\section*{Question}

\textbf{Which terms does time reversal allow in a pseudospin Hamiltonian, and when is $g_\perp=0$?}

I want to describe the $5d^1$, $j=3/2$ quartet of Ba$_2$MgReO$_6$ by a pseudospin $S=3/2$. Its states mix spin and orbital motion, so the pseudospin is not the electron spin. Why may I still treat it as odd under time reversal, and which operators can appear in the zero-field and Zeeman terms? How does Griffith's theorem, $g_\perp=0$ for a non-Kramers doublet, fit with those rules? If a tetragonal field splits my quartet, does the theorem force $g_\perp=0$ on the $m=\pm3/2$ pair?

\section*{Answer}

Both rules follow from the square of the time-reversal operator. We first expand an arbitrary operator in pseudospin tensors, then find when the pseudospin can be chosen odd, and then treat separately the doublet for which it cannot. A model of your quartet comes last.

\subsection*{1. Premises}

\textbf{Time reversal.} There are $N$ electrons in the static potential of fixed nuclei, whose spins are left out. Angular momenta are in units of $\hbar$, with Condon--Shortley phases. For one electron, time reversal is $\Theta=-i\sigma_yK$, where $K$ is complex conjugation in the position representation; on a Dirac spinor $\sigma_y$ acts on both two-component halves. The matrix $-i\sigma_y$ is real and squares to $-1$. For $N$ electrons there is one such matrix per electron, so $\Theta$ is antilinear and
\begin{equation}
\langle\Theta\psi|\Theta\chi\rangle=\langle\chi|\psi\rangle,\qquad \Theta^2=(-1)^N .
\label{eq:theta}
\end{equation}

\textbf{Hamiltonian.} To first order in a uniform field $\mathbf B$,
\begin{equation}
H=H_0+\mu_B\,\mathbf B\cdot\mathbf M,\qquad
\Theta H_0\Theta^{-1}=H_0,\qquad \Theta\mathbf M\Theta^{-1}=-\mathbf M,
\label{eq:H}
\end{equation}
where $\mu_B$ is the Bohr magneton and $-\mu_B\mathbf M$ is the magnetic moment. In Dirac theory $\Theta$ reverses $\mathbf p$ and $\boldsymbol\alpha$ and preserves $\mathbf r$ and $\beta$, so the kinetic, mass and Coulomb terms are even. For charge $-e$ and vector potential $\mathbf A=\mathbf B\times\mathbf r/2$, the coupling $ec\,\boldsymbol\alpha\cdot\mathbf A$ gives $\mu_B\mathbf M=(ec/2)\sum_i\mathbf r_i\times\boldsymbol\alpha_i$, which is odd. In two-component form, with the electron $g$ factor set to 2, $\mathbf M=\sum_i(\mathbf l_i+2\mathbf s_i)$ is odd and the spin--orbit operator $\mathbf l\cdot\mathbf s$ is even. Equation~\eqref{eq:H} therefore holds at any strength of spin--orbit coupling.

\textbf{Isolated multiplet.} The space $V$ is spanned by $n$ eigenstates of $H_0$ that make up one or more complete levels. The Zeeman energy is taken to be small against the distance to all other levels, and the effective Hamiltonian is the projection of $H$ onto $V$. Since $\Theta$ commutes with $H_0$, it maps each level onto itself and commutes with the projector. The projected operators thus obey Eq.~\eqref{eq:H} as well, and in Sections 2 to 5 the symbols $H_0$ and $\mathbf M$ denote these $n\times n$ matrices.

\subsection*{2. Every operator has a unique expansion in ranks $k\le 2S$}

Put $n=2S+1$, choose an orthonormal basis of $V$, and label it $|m\rangle$ with $m=-S,\dots,S$. Define the pseudospin by
\begin{equation}
S_z|m\rangle=m|m\rangle,\qquad
S_\pm|m\rangle=\sqrt{S(S+1)-m(m\pm1)}\,|m\pm1\rangle,
\label{eq:spin}
\end{equation}
with $S_\pm=S_x\pm iS_y$. This definition needs no rotational symmetry of $H_0$ and no relation to the electron spin.

The operators on $V$ form a space of dimension $n^2$ with the inner product $\mathrm{Tr}(A^\dagger A')$. On it, the three maps $A\mapsto[S_a,A]$, $a=x,y,z$, are Hermitian by the cyclic property of the trace. By the Jacobi identity they have the commutation relations of an angular momentum. Operators can therefore be sorted into angular momentum multiplets, and we call the angular momentum $k$ of a multiplet its rank.

The top member of a multiplet is found from
\begin{equation}
[S_z,S_+^k]=k\,S_+^k,\qquad [S_+,S_+^k]=0 .
\end{equation}
For $k=0,1,\dots,2S$ the operator $S_+^k$ is nonzero, because it takes $|-S\rangle$ to a nonzero multiple of $|-S+k\rangle$. Each of these powers generates a multiplet with components $q=k,\dots,-k$:
\begin{equation}
T_{kk}=\nu_kS_+^k,\qquad
T_{k,q-1}=\frac{[S_-,T_{kq}]}{\sqrt{(k+q)(k-q+1)}},
\label{eq:T}
\end{equation}
where $\nu_k>0$ normalises $T_{kk}$ to one. The $T_{kq}$ are orthonormal, since different pairs $(k,q)$ belong to different eigenvalues of Hermitian maps and the lowering step preserves the norm. Their number is
\begin{equation}
\sum_{k=0}^{2S}(2k+1)=(2S+1)^2=n^2,
\end{equation}
so they are a basis. Any operator on $V$ has the unique expansion
\begin{equation}
A=\sum_{k=0}^{2S}\sum_{q=-k}^{k}a_{kq}T_{kq},\qquad
a_{kq}=\mathrm{Tr}\bigl(T_{kq}^\dagger A\bigr).
\label{eq:expand}
\end{equation}
The operators of rank $k$ are the solutions of $\sum_a[S_a,[S_a,A]]=k(k+1)A$. The adjoint of a solution is again a solution, so a Hermitian operator of rank $k$ is fixed by $2k+1$ real numbers.

\subsection*{3. When can the pseudospin be odd?}

We claim that a basis in which
\begin{equation}
\Theta\,\mathbf S\,\Theta^{-1}=-\mathbf S
\label{eq:odd}
\end{equation}
exists if and only if $(-1)^N=(-1)^{2S}$.

\textbf{Necessity.} Because $\Theta$ conjugates $i$, Eq.~\eqref{eq:odd} is equivalent to $\Theta S_z=-S_z\Theta$ together with $\Theta S_\pm=-S_\mp\Theta$. The first relation gives $\Theta|m\rangle=c_m|-m\rangle$ with $|c_m|=1$. Apply $\Theta S_+=-S_-\Theta$ to $|m\rangle$. By Eq.~\eqref{eq:spin} the same square root appears on both sides, which leaves $c_{m+1}=-c_m$. Hence $c_m=c_S(-1)^{S-m}$. Multiplying all basis states by a square root of $c_S$ removes the common phase:
\begin{equation}
\Theta|m\rangle=(-1)^{S-m}|-m\rangle .
\label{eq:phase}
\end{equation}
A second application gives $\Theta^2=(-1)^{S-m}(-1)^{S+m}=(-1)^{2S}$, which must agree with Eq.~\eqref{eq:theta}.

\textbf{Sufficiency.} Read backwards, these steps show that Eq.~\eqref{eq:phase} implies Eq.~\eqref{eq:odd}, so it is enough to construct such a basis. We use the fact that, by Eq.~\eqref{eq:theta}, the orthogonal complement of a $\Theta$-invariant subspace is itself invariant.

For odd $N$, Eq.~\eqref{eq:theta} gives
\begin{equation}
\langle\Theta\psi|\psi\rangle=\langle\Theta\psi|\Theta^2\psi\rangle=-\langle\Theta\psi|\psi\rangle=0 .
\end{equation}
The states $\psi$ and $\Theta\psi$ thus span an invariant plane. Removing such planes one after another splits $V$ into orthogonal pairs, so $n$ is even and $S$ is half-integer. Applied to a single level, this is Kramers' theorem. Assign one pair to each $m>0$ by setting $|m\rangle=\psi$ and $|-m\rangle=(-1)^{S-m}\Theta\psi$. Then $\Theta|-m\rangle=-(-1)^{S-m}|m\rangle=(-1)^{S+m}|m\rangle$, because $2m$ is odd, and Eq.~\eqref{eq:phase} holds for both signs of $m$.

For even $N$, the vector $\psi+\Theta\psi$ is unchanged by $\Theta$; if it vanishes, $i\psi$ is unchanged instead. Normalising this vector and repeating the step in its complement gives an orthonormal basis of $\Theta$-invariant vectors. If $n$ is odd, $S$ is an integer. Call the vectors $u_0$ and $u_m,v_m$ with $m=1,\dots,S$, and set
\begin{equation}
|0\rangle=i^Su_0,\qquad
|m\rangle=\frac{u_m+iv_m}{\sqrt2},\qquad
|-m\rangle=(-1)^{S-m}\frac{u_m-iv_m}{\sqrt2}.
\end{equation}
Antilinearity shows that these states satisfy Eq.~\eqref{eq:phase}, which completes the proof.

An odd pseudospin therefore exists for every multiplet with odd $N$, including your quartet, and for every multiplet of odd dimension with even $N$. It does not exist when $N$ and $n$ are both even.

\subsection*{4. Even ranks at zero field, odd ranks in the Zeeman term}

Take a basis that obeys Eq.~\eqref{eq:phase} and define
\begin{equation}
\mathcal R(A)=\Theta A^\dagger\Theta^{-1}.
\end{equation}
The adjoint and $\Theta$ each conjugate a numerical coefficient, so $\mathcal R$ is linear. The adjoint reverses products, so $\mathcal R(AA')=\mathcal R(A')\mathcal R(A)$. Equation~\eqref{eq:odd} and linearity give $\mathcal R(S_\pm)=-S_\pm$. It follows that
\begin{equation}
\mathcal R(S_+^k)=(-1)^kS_+^k,\qquad
\mathcal R([S_-,A])=[\mathcal R(A),-S_-]=[S_-,\mathcal R(A)] .
\end{equation}
The first relation fixes the sign of the top member of each multiplet. The second shows that the lowering step in Eq.~\eqref{eq:T} preserves this sign. Therefore
\begin{equation}
\mathcal R(T_{kq})=(-1)^kT_{kq}.
\end{equation}

For a Hermitian operator, $\mathcal R(A)$ is just the time-reversed operator. If $\Theta A\Theta^{-1}=\eta A$ with $\eta=\pm1$, the uniqueness of Eq.~\eqref{eq:expand} requires $(-1)^ka_{kq}=\eta\,a_{kq}$. Every coefficient with $(-1)^k\ne\eta$ vanishes. Since $\eta=+1$ for $H_0$ and $\eta=-1$ for each $M_a$,
\begin{equation}
H=\sum_{k\ \mathrm{even}}\sum_q b_{kq}T_{kq}
+\mu_B\sum_aB_a\sum_{k\ \mathrm{odd}}\sum_q g^{a}_{kq}T_{kq},
\qquad k\le2S .
\label{eq:result}
\end{equation}
The coefficients $b_{kq}$ and $g^a_{kq}$ are the traces of Eq.~\eqref{eq:expand} for $H_0$ and $M_a$. Their values depend on the basis, but the parity rule holds in every basis that satisfies Eq.~\eqref{eq:phase}.

For $S=3/2$, the zero-field Hamiltonian contains a constant and five real coefficients of rank 2. Each component of $\mathbf M$ contains three of rank 1 and seven of rank 3. A term linear in the field can thus be cubic in the pseudospin. For a Kramers doublet, meaning $S=1/2$ with odd $N$, the zero-field Hamiltonian is a constant and the Zeeman term has rank 1.

\subsection*{5. Griffith's theorem}

First we define the $g$ values in a way that covers both kinds of doublet. Time reversal conjugates a trace, so a Hermitian operator that is odd has zero trace. On any doublet, therefore,
\begin{equation}
M_a=\sum_b g_{ab}S_b,\qquad
G_{ab}\equiv(gg^{\mathsf T})_{ab}=2\,\mathrm{Tr}(M_aM_b),
\label{eq:G}
\end{equation}
with real $g_{ab}$; we used $\mathrm{Tr}(S_aS_b)=\delta_{ab}/2$. The trace shows that $G$ is independent of the basis in the doublet. The principal $g$ values are defined as the non-negative square roots of its eigenvalues. For a Kramers doublet all three $S_b$ are odd, so time reversal places no condition on $g_{ab}$.

A non-Kramers doublet has $n=2$ and even $N$; its two states may be degenerate or split. This is a case in which Section 3 excludes an odd pseudospin, so Eq.~\eqref{eq:result} does not apply. There is still a basis $u,v$ of $\Theta$-invariant vectors, from which we form the states with $m=\pm1/2$:
\begin{equation}
|\pm\rangle=\frac{u\pm iv}{\sqrt2},\qquad \Theta|\pm\rangle=|\mp\rangle .
\label{eq:pm}
\end{equation}
In this basis $\Theta$ acts on a matrix by conjugating its entries and then exchanging both rows and both columns. That leaves $S_x$ unchanged. It changes the sign of $S_y$ twice, once in each operation, and the sign of $S_z$ once:
\begin{equation}
\Theta S_x\Theta^{-1}=S_x,\qquad
\Theta S_y\Theta^{-1}=S_y,\qquad
\Theta S_z\Theta^{-1}=-S_z .
\end{equation}
Every Hermitian $2\times2$ matrix is a real combination of $1,S_x,S_y,S_z$. The even ones are combinations of the first three, and the odd ones are multiples of $S_z$. All three components of the moment are therefore proportional to the same matrix, $M_a=\gamma_aS_z$ with a real vector $\boldsymbol\gamma$, and
\begin{equation}
H=E_0+\Delta_xS_x+\Delta_yS_y+\mu_B(\boldsymbol\gamma\cdot\mathbf B)\,S_z ,
\label{eq:NK}
\end{equation}
with real constants $E_0,\Delta_x,\Delta_y$. Equation~\eqref{eq:G} now gives $G_{ab}=\gamma_a\gamma_b$. This matrix has the eigenvalue $|\boldsymbol\gamma|^2$ along $\boldsymbol\gamma$ and annihilates every vector perpendicular to it. Hence
\begin{equation}
g_\parallel=|\boldsymbol\gamma|,\qquad g_\perp=0 .
\label{eq:griffith}
\end{equation}
This is Griffith's theorem: an isolated non-Kramers doublet has at most one nonzero principal $g$ value. No spatial symmetry was used.

The remaining value can vanish too. A symmetry rotation that maps the doublet onto itself leaves the trace in Eq.~\eqref{eq:G} unchanged and rotates $\mathbf M$ as a vector, so it leaves $G$ invariant. Under cubic symmetry $G$ is then a multiple of the unit matrix. Since two of its eigenvalues are zero, all three are.

To find the levels, lay the spatial $z$ axis along $\boldsymbol\gamma$ and put $\Delta=(\Delta_x^2+\Delta_y^2)^{1/2}$. The three pseudospin components anticommute and each squares to $1/4$, so $(H-E_0)^2$ is a multiple of the unit matrix and
\begin{equation}
E_\pm=E_0\pm\frac12\sqrt{\Delta^2+(g_\parallel\mu_BB_z)^2}.
\label{eq:levels}
\end{equation}
The transverse terms in Eq.~\eqref{eq:NK} thus produce a gap $\Delta$ that is present without any field. Projected onto the doublet, a time-even perturbation, such as a static strain or an electric field, has no $S_z$ part, so this projection contributes only to $E_0$, $\Delta_x$ and $\Delta_y$. The moment of the lower state is
\begin{equation}
-\frac{\partial E_-}{\partial B_z}
=\frac{g_\parallel^2\mu_B^2B_z}{2\sqrt{\Delta^2+(g_\parallel\mu_BB_z)^2}} .
\end{equation}
For $\Delta\ne0$ it vanishes at zero field, and it approaches $g_\parallel\mu_B/2$ when $g_\parallel\mu_BB_z\gg\Delta$.

\subsection*{6. Numerical illustration: the $5d^1$ quartet}

We represent the rhenium site of Ba$_2$MgReO$_6$ by a model ion with one $d$ electron in an octahedral field:
\begin{equation}
H_0=D\,P_e+\zeta\,\mathbf l\cdot\mathbf s,\qquad \mathbf M=\mathbf l+2\mathbf s .
\end{equation}
Here $P_e$ projects onto the $e_g$ orbitals $|0\rangle$ and $(|2\rangle+|-2\rangle)/\sqrt2$, written in terms of $|m_l\rangle$. We assume $D=4$ eV and $\zeta=0.3$ eV. All numbers below belong to this model and are not measured properties of the compound.

\textbf{The quartet.} On the $t_{2g}$ orbitals $|-1\rangle$, $(|2\rangle-|-2\rangle)/\sqrt2$, $-|1\rangle$, taken in this order, $-\mathbf l$ has the standard matrices of angular momentum 1. Coupling it to the spin gives a $j=3/2$ quartet $|t_m\rangle$ with $\mathbf l\cdot\mathbf s=-1/2$ and a $j=1/2$ doublet with $\mathbf l\cdot\mathbf s=1$. Each quartet state has an $e_g$ partner $|e_m\rangle$:
\begin{equation}
\begin{aligned}
|t_{3/2}\rangle&=|-1,\uparrow\rangle, & |e_{3/2}\rangle&=|0,\downarrow\rangle,\\
|t_{1/2}\rangle&=\frac{|2,\uparrow\rangle-|-2,\uparrow\rangle+|-1,\downarrow\rangle}{\sqrt3}, &
|e_{1/2}\rangle&=\frac{|2,\uparrow\rangle+|-2,\uparrow\rangle}{\sqrt2}.
\end{aligned}
\end{equation}
The states with negative $m$ follow from Eq.~\eqref{eq:phase}, using $\Theta|m_l\rangle=(-1)^{m_l}|-m_l\rangle$, $\Theta|\uparrow\rangle=|\downarrow\rangle$ and $\Theta|\downarrow\rangle=-|\uparrow\rangle$. Applying $\mathbf l\cdot\mathbf s=l_zs_z+(l_+s_-+l_-s_+)/2$ shows that each pair $|t_m\rangle,|e_m\rangle$ is closed under $H_0$, with the same block
\begin{equation}
\begin{pmatrix}-\zeta/2&\sqrt{3/2}\,\zeta\\ \sqrt{3/2}\,\zeta&D\end{pmatrix}.
\end{equation}
Its lower eigenvector defines our pseudospin basis,
\begin{equation}
|m\rangle=\cos\phi\,|t_m\rangle-\sin\phi\,|e_m\rangle,\qquad
\tan2\phi=\frac{\sqrt6\,\zeta}{D+\zeta/2},
\end{equation}
which obeys Eq.~\eqref{eq:phase} because the coefficients are real. The energy is
\begin{equation}
E_Q=\frac12\Bigl(D-\frac\zeta2\Bigr)-\frac12\sqrt{\Bigl(D+\frac\zeta2\Bigr)^2+6\zeta^2}.
\end{equation}
The assumed parameters give $\phi=0.0876$ rad. The next level, the $j=1/2$ doublet at energy $\zeta$, lies 0.482 eV higher.

\textbf{The Zeeman term.} The operator $M_z$ is diagonal in $|m_l,m_s\rangle$, and no two quartet states share such a component. It is therefore diagonal in $m$, with elements $w_m=-w_{-m}$. Its expectation value is zero in both $|t_m\rangle$, $-1$ in $|e_{3/2}\rangle$ and $+1$ in $|e_{1/2}\rangle$. The cross element $\langle e_m|M_z|t_m\rangle$ is zero for $m=3/2$ and $4/\sqrt6$ for $m=1/2$. Thus
\begin{equation}
w_{3/2}=-\sin^2\phi,\qquad
w_{1/2}=\sin^2\phi-\frac{8}{\sqrt6}\sin\phi\cos\phi .
\end{equation}
Both vanish at $\phi=0$, so the moment of this model arises from the $e_g$ admixture.

Define $O_a=S_a^3-\frac{41}{20}S_a$. This operator is odd, so it can contain ranks 1 and 3. Since $\mathrm{Tr}\,S_z^2=5$ and $\mathrm{Tr}\,S_z^4=41/4$, the diagonal matrix $O_z$ is orthogonal to $\mathbf S$ and has pure rank 3. Its elements are $3/10$ at $m=3/2$ and $-9/10$ at $m=1/2$, and $\mathrm{Tr}\,O_z^2=9/5$. Projecting $M_z$ onto $S_z$ and $O_z$ gives
\begin{equation}
M_a=g_1S_a+g_3O_a,\qquad
g_1=\frac{3w_{3/2}+w_{1/2}}{5},\qquad
g_3=\frac{w_{3/2}}{3}-w_{1/2}
\label{eq:M}
\end{equation}
for $a=z$. The threefold rotation about a cube diagonal permutes the components of $\mathbf M$ and of $\mathbf j$ cyclically. It commutes with $H_0$, so the $|m\rangle$ transform like the $|t_m\rangle$ and the components of $\mathbf S$ are permuted in the same way. Equation~\eqref{eq:M} therefore holds for $a=x,y$ too. The values are $g_1=-0.0600$ and $g_3=0.2745$.

\textbf{A tetragonal field.} Add the time-even term $\delta\,(2-l_z^2)$, with an assumed $\delta=10$ meV, and project it onto the unperturbed quartet. The operator $2-l_z^2$ has expectation values $1$ and $2$ in $|t_{3/2}\rangle$ and $|e_{3/2}\rangle$, the opposite values for $m=1/2$, and no cross elements. Its projection gives
\begin{equation}
H_{\mathrm{tet}}=\delta\,(1+\sin^2\phi)\Bigl(S_z^2-\frac54\Bigr),
\end{equation}
which has rank 2, in agreement with Eq.~\eqref{eq:result}. The $m=\pm1/2$ doublet lies lower, by $2\delta(1+\sin^2\phi)=20.2$ meV.

To zeroth order in $\delta$, and for fields whose Zeeman energy is small against this splitting, each doublet has $g_\parallel=2|w_m|$ and $g_\perp=2|\langle m|M_x|-m\rangle|$. From Eq.~\eqref{eq:spin}, the elements of $S_x$ and $O_x$ between $m=\pm1/2$ are $1$ and $9/20$. Between $m=\pm3/2$ they are $0$ and $3/4$. The results are:
\begin{center}
\begin{tabular}{lcc}
doublet & $g_\parallel$ & $g_\perp$\\
\hline
$m=\pm1/2$ & $2|w_{1/2}|=0.554$ & $2\,|g_1+9g_3/20|=0.127$\\
$m=\pm3/2$ & $2|w_{3/2}|=0.015$ & $3|g_3|/2=0.412$
\end{tabular}
\end{center}
The projection leaves out the tetragonal mixing with states outside the quartet, which include the $j=1/2$ doublet. Diagonalising the model ion in all ten $d$ states at $\delta=10$ meV gives $g_\parallel=0.407$ and $g_\perp=0.204$ for the $m=\pm1/2$ pair, in place of the zeroth-order values in the table.

Griffith's theorem does not constrain the $m=\pm3/2$ pair, because $N=1$ makes it a Kramers doublet. The rank-1 term cannot connect its two states, but the rank-3 term does, and in this model $g_\perp$ is larger than $g_\parallel$.

Does this ordering depend on the spin--orbit coupling we assumed? The plot shows the $g$ values of both Kramers doublets against $\zeta$, at fixed $D=4$ eV and to zeroth order in $\delta$. All four vanish with the $e_g$ admixture as $\zeta\to0$, but for the $m=\pm3/2$ pair $g_\perp$ starts linearly in $\zeta$ and $g_\parallel$ only quadratically, so $g_\perp$ is the larger one over the whole range shown.

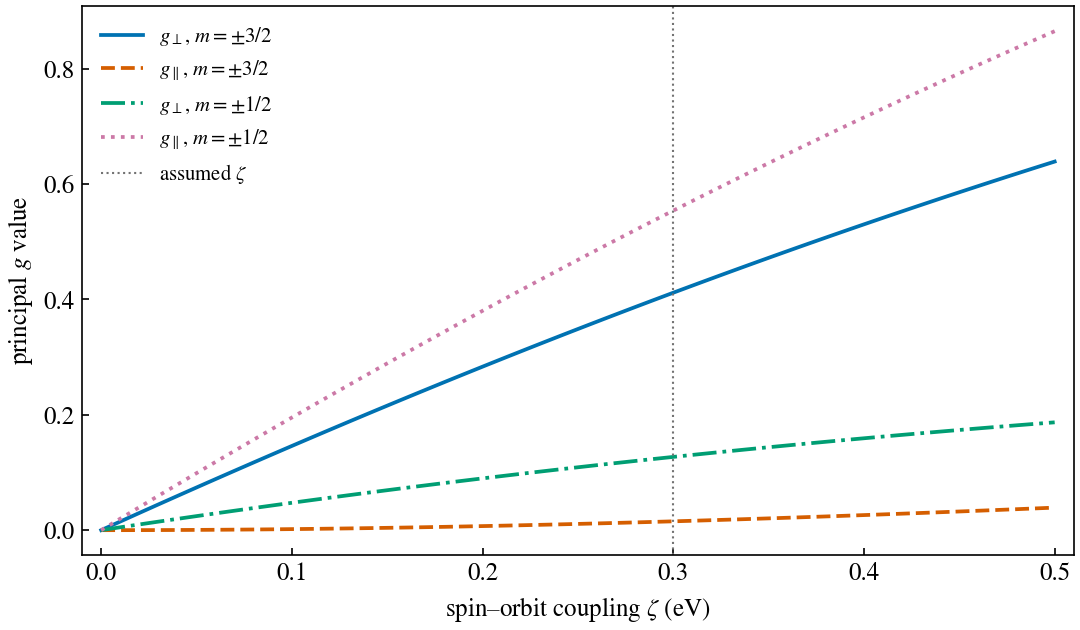

\textbf{Two such ions.} An even electron number is obtained from two model ions with parallel axes. Keep the lower doublet of each, taking its states to zeroth order in $\delta$, with pseudospins $\boldsymbol\tau^{(1)}$ and $\boldsymbol\tau^{(2)}$ of size $1/2$, and couple them by
\begin{equation}
H_{\mathrm{ex}}=-\sum_aJ_a\,\tau_a^{(1)}\tau_a^{(2)} .
\end{equation}
This is time-even, since each factor is odd. We assume $J_x=0.3$ meV, $J_y=0.1$ meV and $J_z=2$ meV. The symmetric and antisymmetric combinations of the two parallel states have energies $-J_z/4\mp(J_x-J_y)/4$. Those of the two antiparallel states have $J_z/4\mp(J_x+J_y)/4$. The parallel states thus form the lowest pair of levels, separated from the next level by $(J_z-J_x)/2=0.850$ meV.

The states $|+\rangle=|\tfrac12,\tfrac12\rangle$ and $|-\rangle=|-\tfrac12,-\tfrac12\rangle$ satisfy Eq.~\eqref{eq:pm}, because the signs from the two ions multiply to $+1$. The total $M_z$ has the values $\pm2w_{1/2}$ on them. The total $M_x$ and $M_y$ flip one ion at a time, which leads out of the doublet, so their projections vanish. We recover Eq.~\eqref{eq:NK} with
\begin{equation}
\boldsymbol\gamma=(0,0,4w_{1/2}),\qquad
\Delta_x=-\frac{J_x-J_y}{2},\qquad \Delta_y=0 .
\end{equation}
To this order in $\delta$, we obtain $g_\parallel=1.108$ and a zero-field gap $\Delta=0.100$ meV. In a field of 1 T along $z$, the Zeeman energy $g_\parallel\mu_BB_z$ is 0.0642 meV, and Eq.~\eqref{eq:levels} gives a splitting of 0.119 meV. Each ion alone has $g_\perp=0.127$, while the non-Kramers doublet of the two ions has $g_\perp=0$, as Eq.~\eqref{eq:griffith} requires.